# Common-source inductance: damping has a price

Take a model of a chip-scale 100 V GaN transistor with common-source inductance $L_s$ = 0.05 nH. This inductance lies between the inner source and the point where the gate return and the power return separate, so it carries both gate current and drain current.

The other parameters are assumed:

- gate-loop inductance outside $L_s$: $L_g$ = 0.5 nH
- gate resistance: $R_g$ = 1 Ω
- gate-source capacitance: $C_{gs}$ = 1 nF
- transconductance: $g_m$ = 50 A/V
- threshold voltage: $V_{th}$ = 1.2 V
- drive step above threshold: $U$ = 3 V
- supply voltage: $V_b$ = 48 V
- load current: $I$ = 30 A

The gate rests at threshold when the driver steps from $V_{th}$ to $V_{th}+U$. Let $u=v_{gs}-V_{th}$. In saturation the channel current is $i=g_m u$. Miller current is neglected, and the inner drain-source voltage is held at $V_b$ until $i$ reaches $I$ at time $t_r$.

**Predict:** which currents induce a voltage across $L_s$?

Both do: the gate current $C_{gs}u'$ and the channel current $g_mu$. The voltages around the gate loop therefore sum to

$$b_2u''+b_1u'+u=U,\qquad u(0)=u'(0)=0,$$

$$b_1=R_gC_{gs}+g_mL_s,\qquad b_2=C_{gs}(L_g+L_s).$$

In the Laplace variable $s$, the response has denominator $1+b_1s+b_2s^2$. In the coefficient $b_1$, $L_s$ acts like an added gate resistance $g_mL_s/C_{gs}$, here 2.50 Ω. The damping ratio is $\zeta=b_1/(2\sqrt{b_2})$.

The question is how $L_s$ changes the channel energy lost during the current rise,

$$E=V_b\int_0^{t_r}i\,dt.$$

## A wrong attempt

> **This attempt is wrong.**
>
> 1. With $L_s=0$, the damping ratio is 0.707. With the given $L_s$, it is 2.36. The inductance has removed the ringing.
> 2. With $L_s=0$, solving the loop equation up to $i=I$ and integrating the current gives $E$ = 285 nJ.
> 3. An ideal inductance dissipates nothing, so $L_s$ leaves the switching loss unchanged.
> 4. **Wrong answer:** $E$ = 285 nJ for every $L_s$. Common-source inductance is always beneficial, and more of it is better.

**Predict:** what must happen to the current rise if $L_s$ is made very large?

## The symptom

The loop equation limits the slope of $u$. Multiplying it by $e^{b_1t/b_2}/b_2$ gives

$$\frac{d}{dt}\left(u'e^{b_1t/b_2}\right)=\frac{U-u}{b_2}\,e^{b_1t/b_2}.$$

The right side is positive while $u<U$. Hence $u$ rises from zero, and $U-u<U$ during the rise. Integration then gives

$$u'<\frac{U}{b_1}\left(1-e^{-b_1t/b_2}\right)<\frac{U}{b_1}.$$

The end value is $u_L=I/g_m$, which is below $U$ here. Since the slope stays below $U/b_1$, the curve of $u$ lies above a triangle of height $u_L$ and base $b_1u_L/U$ that ends at $t_r$. The area of this triangle sets a lower bound on the energy:

$$E>\frac{V_bg_mu_L^2b_1}{2U}
=\frac{V_bI^2}{2U}\left(L_s+\frac{R_gC_{gs}}{g_m}\right).$$

This bound grows without limit as $L_s$ grows, so a constant $E$ is impossible. For the given $L_s$ the bound is 504 nJ, already above the attempt's answer.

## The faulty line

**Predict:** which of the four lines fails first?

Line 3 does. It is true that an ideal inductance dissipates nothing, but $E$ is dissipated in the channel. The voltage across $L_s$ opposes the gate drive, slows the current rise and so changes the time integral of channel current at voltage $V_b$. Line 4 inherits this error and also treats the damping found in saturation as if it were present in every switching state.

## The mended derivation

### Energy during the current rise

With the given $L_s$ the loop is overdamped. Define

$$\alpha=\frac{b_1}{2b_2},\qquad \kappa=\sqrt{\alpha^2-\frac1{b_2}}.$$

The solution that starts at rest is

$$u=U\left[1-e^{-\alpha t}\left(\cosh\kappa t+\frac{\alpha}{\kappa}\sinh\kappa t\right)\right].$$

Setting $g_mu(t_r)=I$ gives $t_r$ = 0.912 ns.

**Predict:** can the energy be found without integrating this expression?

Yes. Integrate the loop equation from $0$ to $t_r$ and multiply by $g_mV_b$:

$$E=V_b\left[g_mUt_r-b_1I-b_2i'(t_r)\right],$$

$$i'(t_r)=\frac{g_mU}{b_2\kappa}\,e^{-\alpha t_r}\sinh\kappa t_r.$$

The result is $E$ = 585 nJ.

For $L_s=0$ the loop is underdamped. Replace $\kappa$ by $i_0\omega$, where $i_0^2=-1$ and $\omega=\sqrt{1/b_2-\alpha^2}$. Then $\cosh\kappa t$ becomes $\cos\omega t$, and $\sinh(\kappa t)/\kappa$ becomes $\sin(\omega t)/\omega$. The rise time is then 0.539 ns, and the energy is the 285 nJ of line 2.

Integrating the loop equation up to $t_r$ gives the energy $E$ for other values of $L_s$ too, plotted here over an overdamped range with $V_b$ = 48 V, $I$ = 30 A, $U$ = 3 V and the other loop parameters held fixed. The mended energy climbs with $L_s$ and stays above the lower bound found from the triangle. The wrong attempt's constant value lies below the mended energy throughout this range, and the gap widens as $L_s$ grows.

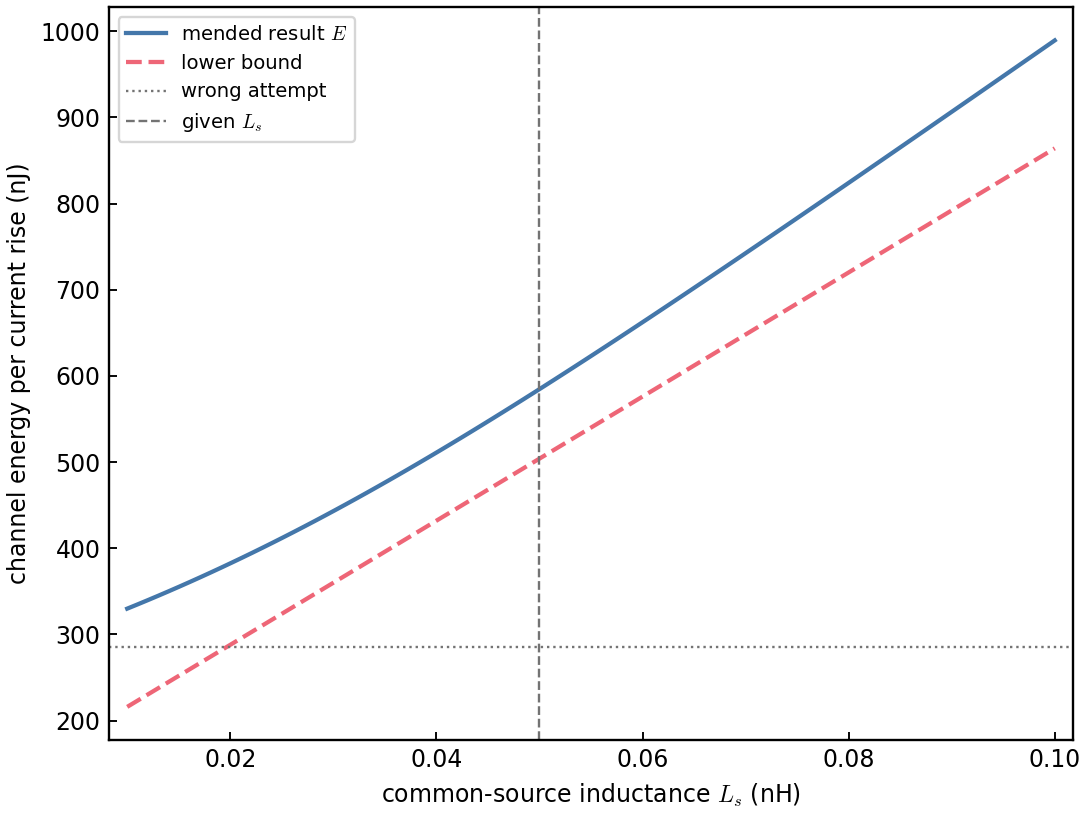

### The gate of a transistor held off

Now let the driver hold the same transistor at zero gate voltage. An outside circuit sends a current $i_x$ from drain to source through the output capacitance and out through $L_s$. Starting with the gate at rest at zero, $i_x$ falls linearly from $I$ to zero in an assumed time $t_f$ = 1.5 ns, so $i_x'=-K$ with $K=I/t_f$.

**Predict:** does this push the gate voltage up or down?

Below threshold the channel term is absent, and the loop equation reads

$$b_2v_{gs}''+R_gC_{gs}v_{gs}'+v_{gs}=-L_si_x'=+L_sK.$$

The gate is pushed **up**, towards the channel's threshold. The damping term $g_mL_s$ has vanished, while $L_s$ still enlarges $b_2$. The damping ratio is now 0.674, lower than the 0.707 found without $L_s$.

With $\alpha_0=R_gC_{gs}/(2b_2)$ and $\omega_0=\sqrt{1/b_2-\alpha_0^2}$,

$$v_{gs}=L_sK\left[1-e^{-\alpha_0t}\left(\cos\omega_0t+\frac{\alpha_0}{\omega_0}\sin\omega_0t\right)\right].$$

At the end of the fall the gate stands at 0.748 V, below the threshold of 1.2 V. If $L_s$ is doubled, as line 4 would encourage, the same formula gives 1.47 V. The gate then crosses threshold before the fall ends, and the channel starts to conduct in a transistor that should be off.

## The size of the error

| Quantity in the model | Wrong attempt | Mended result |
|---|---:|---:|
| Energy per current rise (nJ) | 285 | 585 |

The attempt misses 299 nJ per turn-on. The mended energy is 2.05 times its answer. At an assumed switching frequency of 1 MHz, with one such turn-on per cycle, the missing loss is 0.299 W.

**Last prediction:** what should replace "always beneficial"?

In this model, $L_s$ damps the gate loop while the channel is in saturation. It pays for that damping with a larger turn-on loss, and it couples a falling drain current into the gate of a transistor held off.